\section{Lateral size and tilt of a mosaic film: response to changed conditions}

A mosaic film broadens a symmetric $\omega$ scan through the finite lateral size of its coherently scattering blocks and through their tilts. The two contributions depend differently on the order of the reflection, which allows them to be separated. We derive the separation for a model of a ScAlN film on GaN and then find how it responds when one parameter or condition is changed.

\subsection{The breadth of a symmetric scan}

Let $x$ be the direction in the film surface that lies in the scattering plane. Scattering vectors are written without a factor $2\pi$. For planes of spacing $d$ parallel to the surface, the reflection of order $n$ at wavelength $\lambda$ has Bragg angle $\theta$ and a scattering vector of length
\begin{equation}
s=\frac{2\sin\theta}{\lambda}=\frac{n}{d}.
\label{eq:bragg}
\end{equation}
Rocking the sample by a small angle $\delta\omega$ at fixed $2\theta$ gives this vector a lateral component $s_x=s\,\delta\omega$ and leaves its normal component unchanged to first order. Every breadth below is an \emph{integral breadth}, the area of a profile divided by its peak height, and angular breadths are in radians.

The model rests on the following premises. The scattering is kinematic, and the film reflections are resolved from those of the GaN. The detector selects $2\theta$ sharply and integrates over the direction normal to the scattering plane, so that the scan records correlations along $x$. The film consists of blocks that extend through its thickness, and the beam illuminates many of them. Block boundaries fall independently at random along $x$, with mean spacing $\ell$. In block $j$ the planes are displaced along the normal by $u(x)=u_j+\varphi_j x$, where the offset $u_j$ is uniformly distributed over one spacing $d$ and the tilt $\varphi_j$ has the Lorentzian distribution
\begin{equation}
p(\varphi)=\frac{1/\alpha}{1+(\pi\varphi/\alpha)^2}
\label{eq:tilt}
\end{equation}
of integral breadth $\alpha$. Offsets, tilts and block lengths are mutually independent. We take $\alpha\ll1$ and $d\ll\ell$, work to first order in the angles, and extend integrals over $\varphi$ and $s_x$ to infinity.

The kinematic intensity, normalised to unit area, is the Fourier transform of the correlation function of the phase factor:
\begin{equation}
I(s_x)=\int_{-\infty}^{\infty}C(x)\,e^{2\pi i s_x x}\,dx,
\qquad
C(x)=\left\langle e^{2\pi i s[u(x_0+x)-u(x_0)]}\right\rangle .
\end{equation}
Its area is $C(0)=1$, so its integral breadth in $s_x$ is
\begin{equation}
B=\frac{1}{I(0)}=\left[\int_{-\infty}^{\infty}C(x)\,dx\right]^{-1}.
\label{eq:breadth}
\end{equation}

Two points in different blocks contribute nothing to $C$, because their random offsets average the phase factor to zero. Two points a distance $|x|$ apart lie in the same block with probability $e^{-|x|/\ell}$. We define the \emph{lateral coherence length} as the integral of this probability over $x$, which gives $L=2\ell$. Since the block lengths $D$ are exponentially distributed, $L$ is also the length-weighted mean $\langle D^2\rangle/\langle D\rangle$. Within one block the phase factor is $e^{2\pi i s\varphi x}$, whose average over Eq.~\eqref{eq:tilt} is $e^{-2\alpha s|x|}$. Hence
\begin{equation}
C(x)=e^{-2|x|/L}\,e^{-2\alpha s|x|},
\qquad
I(s_x)=\frac{1/B}{1+(\pi s_x/B)^2},
\qquad
B=\frac1L+\alpha s .
\label{eq:corr}
\end{equation}
The angular breadth of the scan is $\beta=B/s$. With Eq.~\eqref{eq:bragg} this becomes
\begin{equation}
\frac{\beta\sin\theta}{\lambda}=\frac{1}{2L}+\alpha\,\frac{\sin\theta}{\lambda}.
\label{eq:line}
\end{equation}
A plot of $Y=\beta\sin\theta/\lambda$ against $X=\sin\theta/\lambda$ over the orders, the Williamson--Hall plot for $\omega$ scans, is a straight line with intercept $1/(2L)$ and slope $\alpha$. The full width at half maximum of a Lorentzian is $2/\pi$ times its integral breadth, so the same plot made with such widths has intercept $1/(\pi L)$ and slope $2\alpha/\pi$.

For the orders $n=1,2,3$ the points are $X_n=n/(2d)$ and $Y_n=n\beta_n/(2d)$. The unweighted least-squares line through them has slope $(Y_3-Y_1)/(2X_1)$ and intercept $(4Y_1+Y_2-2Y_3)/3$. Reading these according to Eq.~\eqref{eq:line} gives the fitted values
\begin{equation}
\frac{1}{L_{\mathrm{fit}}}=\frac{4\beta_1+2\beta_2-6\beta_3}{3d},
\qquad
\alpha_{\mathrm{fit}}=\frac{3\beta_3-\beta_1}{2}.
\label{eq:fit}
\end{equation}
They equal $L$ and $\alpha$ when the three breadths obey Eq.~\eqref{eq:line}.

\subsection{The question}

The model film has an assumed lattice period $c=0.5$~nm along the normal. It is assumed to give the symmetric reflections of orders $n=1,2,3$ of the spacing $d=c/2$. We also assume $L=100$~nm and $\alpha=4.0$~mrad, and the wavelength is $\lambda=0.154$~nm. All numerical results below belong to this model. Starting each time from this reference state, how do the three breadths, $L_{\mathrm{fit}}$ and $\alpha_{\mathrm{fit}}$ respond to the following changes?
\begin{enumerate}
\item[(a)] The coherence length is halved.
\item[(b)] The tilt breadth is doubled.
\item[(c)] A change of composition or strain increases $c$ by an assumed 2\,\%, at fixed $L$ and $\alpha$.
\item[(d)] The wavelength is reduced to 0.07~nm.
\item[(e)] The instrument acquires a Lorentzian angular response of assumed breadth $\beta_{\mathrm i}=1.0$~mrad, the same for each order, and no correction is made for it.
\item[(f)] The breadth of the third order is read too high by a fraction $\eta=2$\,\%.
\item[(g)] The tilt distribution becomes Gaussian with the same integral breadth $\alpha$, and the data are still fitted with a straight line.
\end{enumerate}

\subsection{Predictions by reasoning}

Dividing Eq.~\eqref{eq:line} by $X_n$ gives
\begin{equation}
\beta_n=\alpha+\frac{d}{nL}=\alpha\left(1+\frac{\varepsilon}{n}\right),
\qquad
\varepsilon=\frac{d}{\alpha L}.
\label{eq:beta}
\end{equation}
Tilt contributes the same angle to each order. Finite size contributes a fixed width $1/L$ in reciprocal space, which subtends a smaller angle the farther the reflection lies from the origin. The share of the breadth that is due to size is $w_n=\varepsilon/(n+\varepsilon)$, and it falls with $n$. If $d/L$ is multiplied by a factor $f_{\mathrm s}$ and $\alpha$ by a factor $f_{\mathrm t}$, then
\begin{equation}
\frac{\Delta\beta_n}{\beta_n}=w_n(f_{\mathrm s}-1)+(1-w_n)(f_{\mathrm t}-1).
\label{eq:response}
\end{equation}

\paragraph{(a) Smaller blocks.} Here $f_{\mathrm s}=2$, so each breadth grows by the fraction $w_n$. No scan doubles in breadth, and the lowest order responds most. The line moves upward parallel to itself until its intercept has doubled.

\paragraph{(b) Larger tilt.} Here $f_{\mathrm t}=2$. Each breadth grows by the same angle $\alpha$, which is the fraction $1-w_n$, so the highest order responds most in relative terms. The line turns about its intercept until its slope has doubled.

\paragraph{(c) Larger spacing.} The reflections move toward the origin of reciprocal space, where the width $1/L$ subtends a larger angle. The breadths rise by the fraction $w_n\,\Delta c/c$, which is less than the relative change of $c$. Equation~\eqref{eq:line} does not contain $d$ in its coefficients, so the points slide down the same line and the fitted values stay fixed.

\paragraph{(d) Shorter wavelength.} The Bragg angles fall, but $\sin\theta/\lambda=n/(2d)$ does not change. Neither the breadths nor the plotted points move. The condition $n\le 2d/\lambda$ admits more orders, which extend the same line.

\paragraph{(e) Instrumental broadening.} Convolution with a Lorentzian in angle multiplies $C(x)$ by $e^{-2\beta_{\mathrm i}s|x|}$. This factor has the form of the tilt factor in Eq.~\eqref{eq:corr}. The fit therefore returns $\alpha+\beta_{\mathrm i}$ for the tilt and the correct $L$.

\paragraph{(f) One high reading.} Raising the outermost point steepens the fitted line and lowers its intercept. A third-order scan that appears too broad thus makes the blocks appear too \emph{large}, in contrast to (a). Equations~\eqref{eq:fit} and \eqref{eq:beta} give
\begin{equation}
\frac{L}{L_{\mathrm{fit}}}=1-2\eta\left(\frac13+\frac1\varepsilon\right),
\qquad
\alpha_{\mathrm{fit}}=\alpha+\frac32\,\eta\beta_3 .
\label{eq:error}
\end{equation}
The relative error of the intercept grows as $\varepsilon$ falls, that is, as tilt takes a larger share of the breadths.

\paragraph{(g) Gaussian tilts.} The distribution $p(\varphi)=\alpha^{-1}e^{-\pi\varphi^2/\alpha^2}$ replaces the tilt factor $e^{-2\alpha s|x|}$ by $e^{-\pi\alpha^2s^2x^2}$. Both factors have the area $1/(\alpha s)$. The Gaussian is the larger for $0<|x|<2/(\pi\alpha s)$ and the smaller beyond. The size factor $e^{-2|x|/L}$ decreases with $|x|$ and so gives more weight to the region where the Gaussian is larger. The integral of $C$ rises, and by Eq.~\eqref{eq:breadth} each scan narrows.

To find the size of the effect for small $\varepsilon$, expand the size factor as $1-2|x|/L$. The mean of $|x|$ under the Gaussian is $1/(\pi\alpha s)$, so that to first order
\begin{equation}
B=\alpha s+\frac{2}{\pi L}.
\label{eq:first}
\end{equation}
To this order the slope is unchanged and the intercept is multiplied by $2/\pi$. We therefore expect a fitted tilt close to $\alpha$ and a fitted length that is too large, tending to $\pi L/2$ as $\varepsilon\to0$.

\subsection{Calculation}

In the reference state the Bragg angles are $17.9^\circ$, $38.0^\circ$ and $67.5^\circ$, and the intercept is 5~$\mu\mathrm{m}^{-1}$. The ratio $\varepsilon$ is 0.625, which gives the size shares $w_1=0.385$, $w_2=0.238$ and $w_3=0.172$.

Cases (a) to (f) follow from Eq.~\eqref{eq:beta} with the changed parameter or reading. For (g), completing the square in the exponent of $C(x)=e^{-2|x|/L-\pi\alpha^2s^2x^2}$ and using Eq.~\eqref{eq:breadth} gives
\begin{equation}
\beta_n=\alpha\,\frac{e^{-k_n^2}}{\operatorname{erfc}k_n},
\qquad
k_n=\frac{\varepsilon}{n\sqrt\pi}.
\label{eq:voigt}
\end{equation}
The table lists the breadths and the values that Eq.~\eqref{eq:fit} returns from them.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $\beta_1$ & $\beta_2$ & $\beta_3$ & $L_{\mathrm{fit}}$ & $\alpha_{\mathrm{fit}}$\\
 & (mrad) & (mrad) & (mrad) & (nm) & (mrad)\\
\hline
Reference & 6.500 & 5.250 & 4.833 & 100.0 & 4.000\\
(a) $L$ halved & 9.000 & 6.500 & 5.667 & 50.0 & 4.000\\
(b) $\alpha$ doubled & 10.500 & 9.250 & 8.833 & 100.0 & 8.000\\
(c) larger $c$ & 6.550 & 5.275 & 4.850 & 100.0 & 4.000\\
(d) shorter $\lambda$ & 6.500 & 5.250 & 4.833 & 100.0 & 4.000\\
(e) instrument & 7.500 & 6.250 & 5.833 & 100.0 & 5.000\\
(f) $\beta_3$ read high & 6.500 & 5.250 & 4.930 & 108.4 & 4.145\\
(g) Gaussian tilts & 5.716 & 4.828 & 4.545 & 142.9 & 3.960\\
\hline
\end{tabular}
\end{center}

Halving $L$ broadens the first order by 38.5\,\% and the third by 17.2\,\%. Doubling $\alpha$ broadens them by 61.5\,\% and 82.8\,\%. These are the opposite trends with order predicted by Eq.~\eqref{eq:response}. A single reflection cannot distinguish the two causes: raising $\alpha$ by $d/L=2.5$~mrad would give the same $\beta_1$ as case (a). It would, however, give $\beta_3=7.333$~mrad instead of 5.667~mrad.

The larger lattice period raises $\beta_1$ by 0.77\,\% and $\beta_3$ by 0.34\,\%, with no effect on the fit. The shorter wavelength lowers the Bragg angle of the first order to $8.0^\circ$ and raises the highest order allowed by Bragg's law from 3 to 7, while the three breadths keep their values. The uncorrected instrument makes the tilt too large by 25\,\% and leaves the length unchanged.

The reading error in (f) lowers the intercept by 7.7\,\%, which is 3.9 times the relative error of the reading. The fitted length rises by 8.4\,\% and the fitted tilt by 3.6\,\%. By Eq.~\eqref{eq:error}, the same relative error brings the intercept to zero for a film with coherence length
\begin{equation}
L^{*}=\frac{d}{\alpha}\left(\frac{1}{2\eta}-\frac13\right),
\end{equation}
which is 1.54~$\mu$m at the reference tilt. For larger blocks the fitted intercept is negative and defines no length.

Gaussian tilts narrow the three scans by 12.1\,\%, 8.0\,\% and 6.0\,\%. The fitted length is too large by 43\,\%, and lies below the limiting value $\pi L/2=157$~nm. The fitted tilt is too small by 1.0\,\%. The signs of both departures from Eq.~\eqref{eq:first} follow from the next term in the expansion of Eq.~\eqref{eq:voigt}:
\begin{equation}
\frac{\beta_n}{\alpha}=1+\frac{2\varepsilon}{\pi n}+\kappa\,\frac{\varepsilon^2}{n^2}+O(\varepsilon^3),
\qquad
\kappa=\frac{4-\pi}{\pi^2}>0 .
\end{equation}
Inserting this in Eq.~\eqref{eq:fit} gives
\begin{equation}
\frac{L}{L_{\mathrm{fit}}}=\frac2\pi+\frac{23}{18}\,\kappa\varepsilon+O(\varepsilon^2),
\qquad
\frac{\alpha_{\mathrm{fit}}}{\alpha}=1-\frac{\kappa\varepsilon^2}{3}+O(\varepsilon^3).
\end{equation}
The terms shown yield 141.6~nm and 3.955~mrad, against the tabulated 142.9~nm and 3.960~mrad.

At $X_2$ the fitted line passes through the mean of the three ordinates. The middle point therefore lies below the line by the fraction $(\beta_1+3\beta_3-4\beta_2)/(6\beta_2)$ of its own height, and each outer point lies above the line by half that distance. In case (g) this fraction is 0.13\,\%. Three points can thus be collinear to better than one per cent while the fitted length is too large by more than a third, so a nearly straight plot does not by itself establish the Lorentzian premise under which the intercept equals $1/(2L)$.

The scaled breadth $Y=\beta\sin\theta/\lambda$ is plotted against $X=\sin\theta/\lambda$ for the reference state, with $L=100$~nm and $\alpha=4.0$~mrad, and for cases (a), (b) and (g). Halving $L$ doubles the intercept at fixed slope, whereas doubling $\alpha$ doubles the slope at fixed intercept. The three points for Gaussian tilts lie close to their fitted line, which runs almost parallel to the reference line but has an intercept of 3.5~$\mu\mathrm{m}^{-1}$ instead of 5.0~$\mu\mathrm{m}^{-1}$, although $L$ is unchanged.

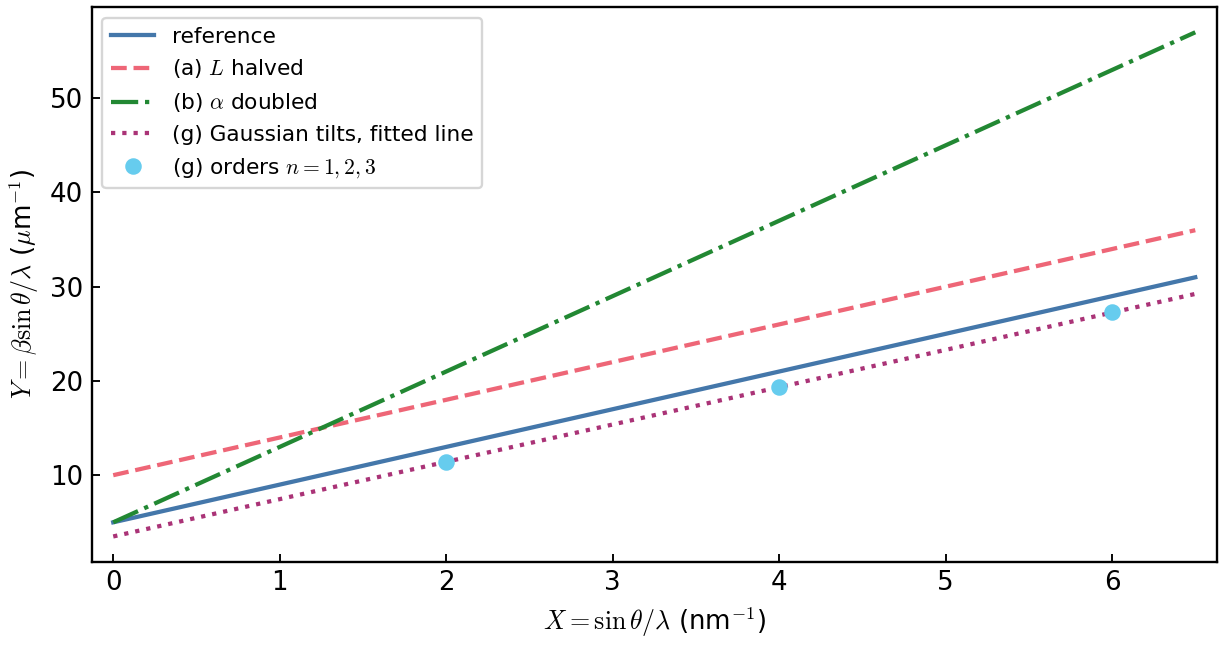

